Dear Marta,

When several hops compete for the same Cu adatom, a rejection-free kinetic Monte Carlo step can be made with two independent random numbers: one for when the next hop happens, one for which hop it is. Let the candidate events i = 1, …, n have constant rates kᵢ > 0, and let K = k₁ + … + kₙ. Write T for the waiting time to the next event and I for its label. Then

T = −ln(u)/K, with u uniform on (0,1),
P(I = i) = kᵢ/K, independently of T.

Here ln is the natural logarithm, P means probability, and time runs from a moment at which the present state is known. "Constant" means constant until the next event. After that event the state has changed, and the list of rates is set up afresh.

THE MODEL SITE

On a (111) face of an fcc crystal such as Cu, an fcc hollow has three nearest hcp hollows. My model adatom sits in such an fcc hollow, and its candidate events are the three hops to those neighbours. Each rate has the Arrhenius form

kᵢ = ν exp(−Eᵢ/(k_B T_s)),

where T_s is the surface temperature, ν is an assumed prefactor of 10¹² s⁻¹, and the assumed barriers are E₁ = 40 meV, E₂ = 41 meV and E₃ = 43 meV. I made the barriers unequal so that symmetry does not settle the choice of hop. The times and probabilities below therefore belong to the model, not to measured copper.

At T_s = 15 K the model gives:

Hop 1: rate 0.0364 s⁻¹, choice probability 0.641
Hop 2: rate 0.0168 s⁻¹, choice probability 0.296
Hop 3: rate 0.00357 s⁻¹, choice probability 0.0630

The total rate is K = 0.0567 s⁻¹, and the mean wait is 1/K = 17.6 s. Here are two ways to prove the rule behind these numbers.

FIRST DERIVATION: COMPETING CLOCKS

Give each candidate hop its own clock. Clock i rings at the time θᵢ at which hop i would occur if no other hop came first. The clocks are independent, and the first to ring decides what the adatom does.

Start with one clock. Let Gᵢ(t) = P(θᵢ > t). A constant rate means that a clock still silent at t rings during the next dt with probability kᵢ dt, to first order in dt. Hence

dGᵢ/dt = −kᵢ Gᵢ, Gᵢ(0) = 1,

so that Gᵢ(t) = exp(−kᵢt), and the probability density of θᵢ is kᵢ exp(−kᵢt).

Now let them compete. The waiting time T is the smallest θᵢ, and I is the label of that clock. Ties have probability zero, because the clocks are independent and have continuous distributions. For hop i to come first, and later than t, clock i must ring at some s > t while every other clock is silent until s. Independence lets us multiply these probabilities:

P(T > t, I = i) = ∫ₜ^∞ kᵢ exp(−kᵢs) ∏_{j≠i} exp(−kⱼs) ds
= ∫ₜ^∞ kᵢ exp(−Ks) ds
= (kᵢ/K) exp(−Kt).

This line contains the whole law. Setting t = 0 gives P(I = i) = kᵢ/K. Summing over i gives P(T > t) = exp(−Kt). The joint probability is the product of these two for every t ≥ 0 and every i, which is the statement that T and I are independent.

It remains to produce such a T from a uniform number. For t ≥ 0,

P(−ln(u)/K > t) = P(u < exp(−Kt)) = exp(−Kt),

because a uniform u falls below a threshold in [0,1] with probability equal to that threshold. So −ln(u)/K has the distribution of T.

For the label, draw a second uniform number v, independent of u, and take the smallest i for which

vK ≤ k₁ + … + kᵢ.

The values of v that select i fill an interval of length kᵢ/K, so i is selected with that probability. Since v is independent of u, the label is independent of the time. This completes the first derivation.

SECOND DERIVATION: EMPTY TIME SLOTS

This time there are no separate clocks. Think of a film of the adatom, cut into slots of equal duration δ, and ask how many slots pass before something happens.

Two premises are needed. First, as long as no event has occurred, the future has the same probabilities as at the start: the adatom does not age. Second, the probability that the next event falls within a first slot of duration δ and is event i is

pᵢ(δ) = kᵢδ + o(δ),

where o(δ) denotes a term that vanishes faster than δ. The probability that the slot stays empty is then

q(δ) = 1 − ∑ᵢ pᵢ(δ) = 1 − Kδ + o(δ).

Since K > 0, q lies between 0 and 1 for all sufficiently small δ.

Let N be the number of empty slots before the first event. By the first premise, each further empty slot contributes another factor q, so

P(N = m, I = i) = qᵐ pᵢ, m = 0, 1, 2, …

Summing the geometric series over all m gives

P(I = i) = pᵢ(δ)/(1 − q(δ)).

The left side does not depend on how the film was cut, so the right side has the same value for every sufficiently small δ. Its limit for δ → 0 is kᵢ/K, and that is therefore its value throughout.

For the time, sum from m = M upwards:

P(T > Mδ, I = i) = q(δ)^M pᵢ(δ)/(1 − q(δ)) = q(δ)^M kᵢ/K.

Fix t > 0, choose δ = t/M, and let M grow without bound. Then

M ln q(t/M) = M ln(1 − Kt/M + o(1/M)) → −Kt,

and so

P(T > t, I = i) = (kᵢ/K) exp(−Kt).

The probability factorises into a part that depends on t and a part that depends on i. Time and label are independent.

The slots also lead to the logarithm. To draw the number of empty slots, take u uniform on (0,1) and let N be the integer part of ln(u)/ln(q). Because ln q is negative,

P(N ≥ m) = P(ln u ≤ m ln q) = P(u ≤ qᵐ) = qᵐ,

as required. The event then lies between Nδ and (N + 1)δ. Rounding down to an integer shifts Nδ by less than δ, and ln q = −Kδ + o(δ). For a fixed u, therefore,

Nδ → δ ln(u)/(−Kδ) = −ln(u)/K as δ → 0.

Both ends of the slot converge to this time, so −ln(u)/K has the distribution of T. In every slotting the label has the probabilities kᵢ/K independently of N. Drawing it separately from u, by cutting the unit interval into pieces of lengths kᵢ/K and seeing where an independent uniform number lands, completes the second derivation.

ONE STEP, WITH NUMBERS

Suppose the generator returns u = 0.3 and v = 0.8. The waiting time is −ln(u)/K = 21.2 s. For the label, compare v with the running sums of the choice probabilities, 0.641 after hop 1 and 0.937 after hop 2. The number v lies between them, so the adatom makes hop 2.

The joint law also answers questions about a finite observation time. The probability that the first hop occurs within a time t and is hop 2 is (k₂/K)(1 − exp(−Kt)). For t = 20 s this is 0.201.

Do not use u again for the label. If u also played the part of v, hop 1 would be selected when u ≤ k₁/K, and its waiting time could never be shorter than ln(K/k₁)/K = 7.84 s. The labels would keep their correct frequencies, but their independence from the time would be lost.

WHAT THIS MEANS FOR YOUR DWELL TIMES

Suppose you record many departures from this same model site and sort the dwell times by the direction of the hop. Independence says that every group has the same distribution, with mean 1/K. The departures by hop 3 also have a mean dwell time of 17.6 s, not 1/k₃ = 280 s. The latter is the mean wait when hops 1 and 2 are blocked and k₃ is unchanged.

Three of the lines fall in parallel: they show P(T > t, I = i) for the three hops on a logarithmic scale, at T_s = 15 K and with the prefactor and barriers of the model site. Their common slope is set by K, and their heights at t = 0 are the choice probabilities kᵢ/K. The much flatter line is exp(−k₃t), the probability that the adatom is still waiting at t when hops 1 and 2 are blocked.

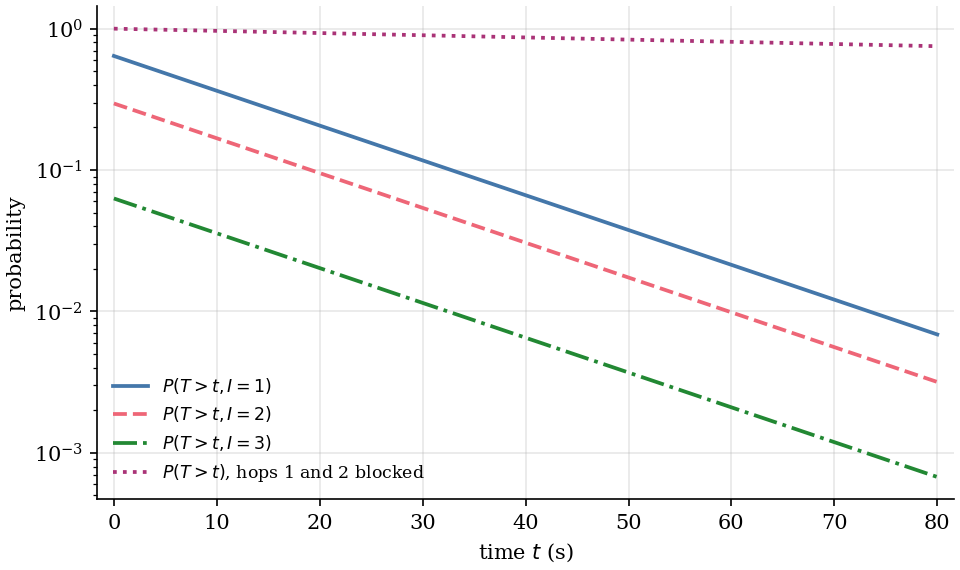

The individual rate is found in the frequency of the hop. Since P(I = i) = kᵢ/K and the mean of T is 1/K,

kᵢ = P(I = i)/(mean of T).

To estimate kᵢ, divide the fraction of departures that go in direction i by the mean dwell time of all departures.

WHAT EACH ROUTE ASSUMES

Both routes assume a finite list of events, positive rates that stay constant until the next event, and ideal uniform random numbers u and v that are independent of each other. The list must contain every event that can change these rates. If a second adatom can move and thereby alter a barrier, its hops belong in the list and in K. A temperature ramp changes the Arrhenius rates during the wait and so violates a premise of both routes.

The clock route assumes, in addition, that every candidate hop has a ringing time of its own, including the hops that are cancelled because another came first, and that these times are independent. Independence enters where the survival probabilities are multiplied.

The slot route assigns no times to cancelled hops. It assumes that an adatom which has not yet moved has no memory of how long it has waited, and that the next event falls in a short slot and is event i with probability kᵢδ + o(δ).

The clock premises imply the slot premises. Independent exponential clocks that are all still silent have the same remaining-time distributions as at the start, and they give

pᵢ(δ) = (kᵢ/K)(1 − exp(−Kδ)) = kᵢδ + o(δ).

The converse fails. Draw T and I from the correct law, let clock I ring at T, and let all the other clocks ring at 2T. The first ring has the correct time and label, yet the ratio of any two ringing times is 1/2, 1 or 2, which has probability zero for independent clocks with continuous distributions. The next event therefore follows the stated law without independent clocks. For the single adatom, whose hops exclude one another, the slot premises suffice.